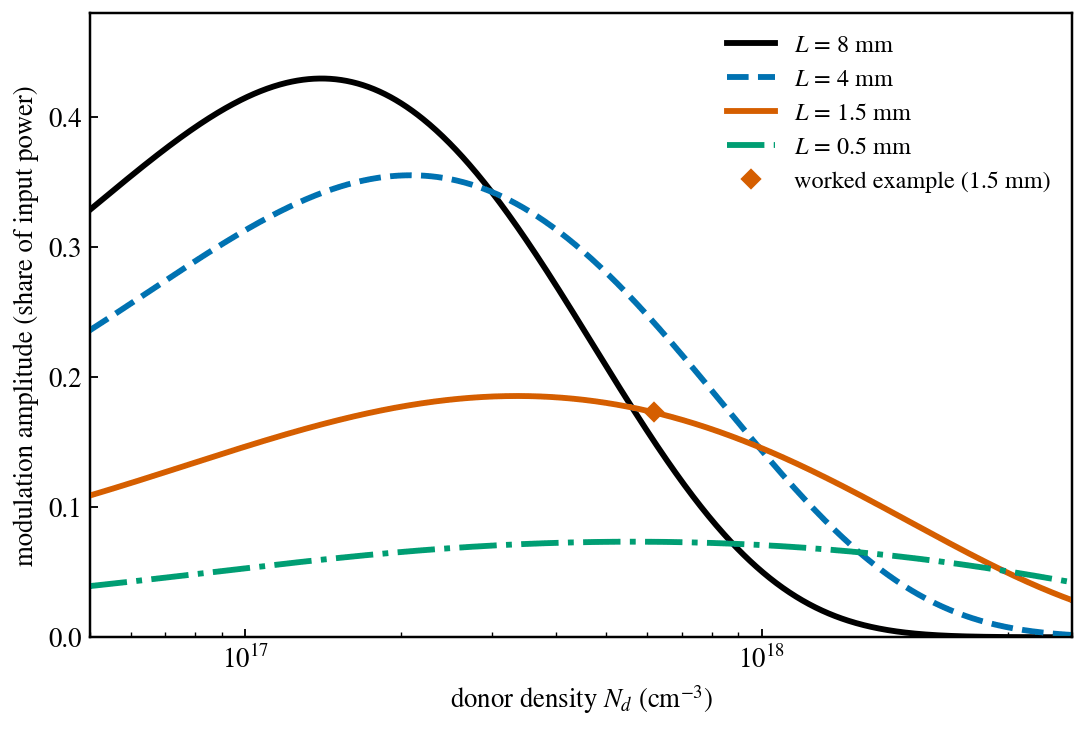

Suppose the donor density of a silicon modulator is already fixed by the fabrication process, and the length $L$ of its phase shifter is to be chosen for the largest optical swing. The curves come from a model of a Mach–Zehnder modulator near 1550 nm, biased at quadrature, with a depletion-type p-n junction in one arm driven from 0 to 1.5 V. At a given donor density the swing, as a share of the input power, is

$$A(L)=\sin(\kappa L)\,e^{-\alpha L},$$

where $2\kappa$ is the phase shift per unit length and $\alpha$ the power loss per unit length. Lengthening the device adds phase in proportion, but multiplies the light by a further factor below one.

Take the density at which the black and blue curves cross. There, 8 mm of phase shifter delivers exactly what 4 mm does. Because one length is twice the other, this single point fixes both unknowns. Write $\theta=\kappa\times 4\ \text{mm}$ and $T$ for the power transmission of 4 mm. Equal swings require

$$T\sin\theta=T^2\sin 2\theta \quad\Rightarrow\quad 2T\cos\theta=1,$$

and dividing the swing $A=T\sin\theta$ by this relation gives $\tan\theta=2A$. The crossing lies at a height of about 0.34, so $\theta\approx0.60$ rad and $T\approx0.60$, a loss of roughly 5.5 dB/cm. Neither quantity is plotted, yet both follow from the height of one intersection.

The best length follows too. Setting $dA/dL=0$ gives

$$\tan(\kappa L)=\kappa/\alpha ,$$

which here yields $L\approx5.8$ mm and a swing of about 0.37. That is only some 8% more than the 4 mm device provides, while the energy needed to charge the junction through the same 1.5 V, proportional to its length, grows by about 45%. For a modulator that must also be frugal with drive energy, 4 mm is the better choice of the two. Speed points the same way in practice: the model treats the electrode as lumped, but beyond a few millimetres electrode loss and velocity mismatch limit the bandwidth.

The same decision at another density starts with a vertical line. Draw one through the diamond. The 8 mm device has now dropped below even the 1.5 mm one, because heavier donor doping has raised the loss much faster than the phase shift. Going from 1.5 to 4 mm still lifts the swing by about 40%, at 2.7 times the charging energy. Follow the orange curve further right to its meeting with the blue one: from that density upwards, the extra 2.5 mm buys no swing at all, and the shorter device should be built.

Time and hardware: the calculation behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
